**Linewidth without height: the TM to TE ratio of a shallow oxide grating**

**Problem**

A grating of straight oxide lines with air gaps stands on a smooth semiconductor substrate. Light falls on it at normal incidence. TE means that the electric field points along the lines, and TM means that it points across them. For each polarisation, the complex reflection coefficient of the grating is compared with that of the bare substrate. Find the linewidth without using the line height, then recover the height as a check.

Data of the exercise:

- vacuum wavelength λ = 1000 nm
- pitch p = 4 nm, a model value
- nominal line height h = 20 nm, kept out of the linewidth calculation
- made-up TE reading: δr_TE = 0.00285 + 0.00609 i
- made-up TM reading: δr_TM = 0.00186 + 0.00392 i
- uncertainty of the real part of the ratio: 0.005

Assumed parameters of the model:

- line permittivity ε = 2.1, standing in for silicon dioxide
- substrate permittivity ε_s = 13, standing in for a semiconductor

Both permittivities are relative, real and nonmagnetic, so the numerical results belong to this model.

Tasks:

(a) Derive the ratio R = δr_TM/δr_TE for p ≪ h ≪ λ.
(b) Find the fill f and the linewidth w = f p.
(c) Find the height from the TE reading.
(d) Compare the effect of a height change on the ratio and on TE alone.
(e) Find the linewidth error caused by a 0.1 nm axial shift between the grating and bare-substrate measurements.

**Conventions**

Fields vary as exp(−iωt). The incident wave travels towards +z, and the substrate surface is z = 0. The lines fill −h < z < 0. With k = 2π/λ, the field in the air above the grating is

E = exp(ikz) + r exp(−ikz).

The coefficient r is therefore referred to the substrate surface, both with and without lines. The change is δr = r − r₀, where r₀ belongs to the bare substrate. Both polarisations use the same sign convention for the electric field, so they share one r₀ at normal incidence.

**Solution**

**Step 1. Replace the lines by a layer**

Because p ≪ λ, the field within one pitch is treated as quasi-static. Because p ≪ h, the zones near the top and foot of the lines are left out. These are premises of the model.

In TE the electric field is parallel to the sidewalls and continuous across them. It has the same value in oxide and air, so averaging the displacement over one pitch gives

ε_TE = f ε + (1 − f).

In TM the electric field is normal to the sidewalls, and the normal displacement is continuous. The displacement has the same value in oxide and air, so averaging the electric field gives

1/ε_TM = f/ε + (1 − f).

Subtracting the permittivity of air from each result leaves the excess χ = ε_layer − 1:

χ_TE = f (ε − 1)

χ_TM = f (ε − 1)/[f + (1 − f) ε]

**Step 2. Find the reflection change of a thin layer**

Let H be the magnetic field multiplied by the vacuum impedance, with its sign chosen so that H = E for a forward wave in air. In a layer of permittivity ε_a, Maxwell's equations at normal incidence are

dE/dz = ik H and dH/dz = ik ε_a E.

Define Y = H/E at the top of the layer and x = kh. Increasing h moves the top towards −z, hence

dY/dx = −i(ε_a − Y²), with Y(0) = n_s = √ε_s.

Matching E and H to the air at z = −h gives

r = exp(−2ix) (1 − Y)/(1 + Y).

Differentiate this expression and insert dY/dx. The terms in Y² cancel in the numerator:

dr/dx = 2i(ε_a − 1) exp(−2ix)/(1 + Y)².

At x = 0 the slope is 2iχ/(1 + n_s)². A second differentiation supplies the next term of the expansion:

δr = [2iχx/(1 + n_s)²] · {1 + ix[χ/(1 + n_s) − n_s] + O(x²)}.

The leading term is proportional to χh. The substrate enters it through a factor that is the same for TE and TM.

**Step 3. Form the ratio**

Write the leading terms for the two polarisations:

δr_TE ≈ 2ikh f(ε − 1)/(1 + n_s)²

δr_TM ≈ 2ikh f(ε − 1)/{(1 + n_s)² [f + (1 − f)ε]}

Each contains the product of h and a function of f. The leading term of one reading alone cannot separate height from fill. In the quotient, the height, the wavelength and the substrate factor cancel:

**R = δr_TM/δr_TE = 1/[f + (1 − f)ε].**

The next term shows how height first returns:

R = {1/[f + (1 − f)ε]} · {1 + ix(χ_TM − χ_TE)/(1 + n_s) + O(x²)}.

The large bracket term −ixn_s is common to both polarisations and has cancelled. The remaining first-order correction is imaginary for real permittivities. Taking Re R therefore removes the part that is linear in height.

**Step 4. Calculate the linewidth**

Dividing the two complex readings gives

Re R = 0.6453

Im R = −0.00344

Solve the leading ratio for fill, using Re R:

f = (ε − 1/Re R)/(ε − 1) = 0.5003.

The linewidth is

w = f p = 0.5003 × 4 nm = **2.001 nm**.

No value of h has entered this result. The imaginary part can be checked with the nominal height. There x = 2π × 20 nm/1000 nm = 0.126, and the first-order term predicts Im R = −0.00344, in agreement with the reading to within two percent.

For a small error ΔR in Re R, differentiation of the ratio gives

Δw = p ΔR/[(ε − 1)R²].

The stated uncertainty of 0.005 thus corresponds to Δw = 0.0437 nm.

**Step 5. Recover the height**

The imaginary part of the leading TE formula gives the product

h f = Im(δr_TE) (1 + n_s)²/[2k(ε − 1)] = 9.34 nm.

Division by the fill from Step 4 gives a first height of 18.7 nm.

This estimate can be refined with the full reflection of the homogenised layer. With n_a = √ε_a, the solution of the equation for Y is

Y = n_a [n_s cos(n_a x) − i n_a sin(n_a x)]/[n_a cos(n_a x) − i n_s sin(n_a x)].

Insert ε_a = ε_TE and the fill from Step 4, form r from Y, and solve Im r = Im δr_TE for x. The bare coefficient r₀ = (1 − n_s)/(1 + n_s) is real, so it does not contribute to this equation. The root between x = 0.05 and x = 0.2 gives

h = x/k = **20.0 nm**.

This agrees with the nominal height to within one percent. The first estimate is lower because it omits terms of order x³ in Im δr_TE. The term of order x² is real and does not enter the imaginary part.

**Step 6. Change the height at fixed fill**

Now keep the fill at the value from Step 4 and calculate the full layer reflection at three actual heights. Interpret each result in two ways. The TE method uses the leading formula for Im δr_TE and takes the height to be 20 nm in every case. The ratio method uses Re R and no height.

| Actual height (nm) | Width from TE alone (nm) | Width from ratio (nm) |
|---|---|---|
| 18 | 1.705 | 2.000 |
| 20 | 1.869 | 1.999 |
| 22 | 2.026 | 1.999 |

From the lowest to the highest line, the ratio width changes by less than one hundredth of the change in the TE width. The TE method reads a taller line as a wider one. The ratio method retains a height dependence of order x² in Re R.

The width from TE alone is compared with the width from the ratio as the actual height varies, with the fill held at 0.5003 and the TE method always assuming a height of 20 nm. The TE curve climbs steadily with height, while the ratio curve stays almost flat. At the nominal height the TE curve still lies below the ratio curve, because the leading formula omits the higher-order terms in x.

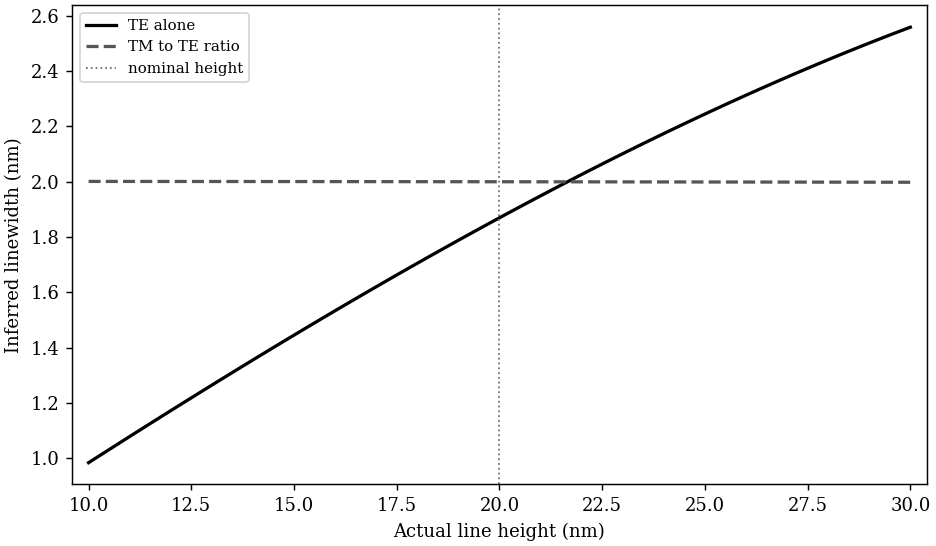

**Step 7. Check the axial registration**

Suppose that the grating sample lies a distance d farther from the source than the bare reference did. The reflected wave travels an extra path 2d, so its coefficient acquires the factor exp(2ikd). The apparent change becomes

δr′ = exp(2ikd)(r₀ + δr) − r₀.

To first order in d and δr, this is δr + 2ikd r₀. The same extra term is added to TE and TM. A common added term does not cancel in a quotient, unlike a common factor.

For d = 0.1 nm, inserting both shifted readings into the ratio method gives a linewidth of 1.664 nm. The linewidth error is -0.337 nm. The height-free result therefore requires the grating and bare-substrate phases to be referred to the same surface plane.

**Answer**

The ratio gives a fill of 0.5003 and a linewidth of 2.001 nm without a height input. The TE reading then gives a height of 20.0 nm through the full layer formula. These results hold for normal incidence, real permittivities, a common phase reference and the homogenised layer defined by p ≪ h ≪ λ.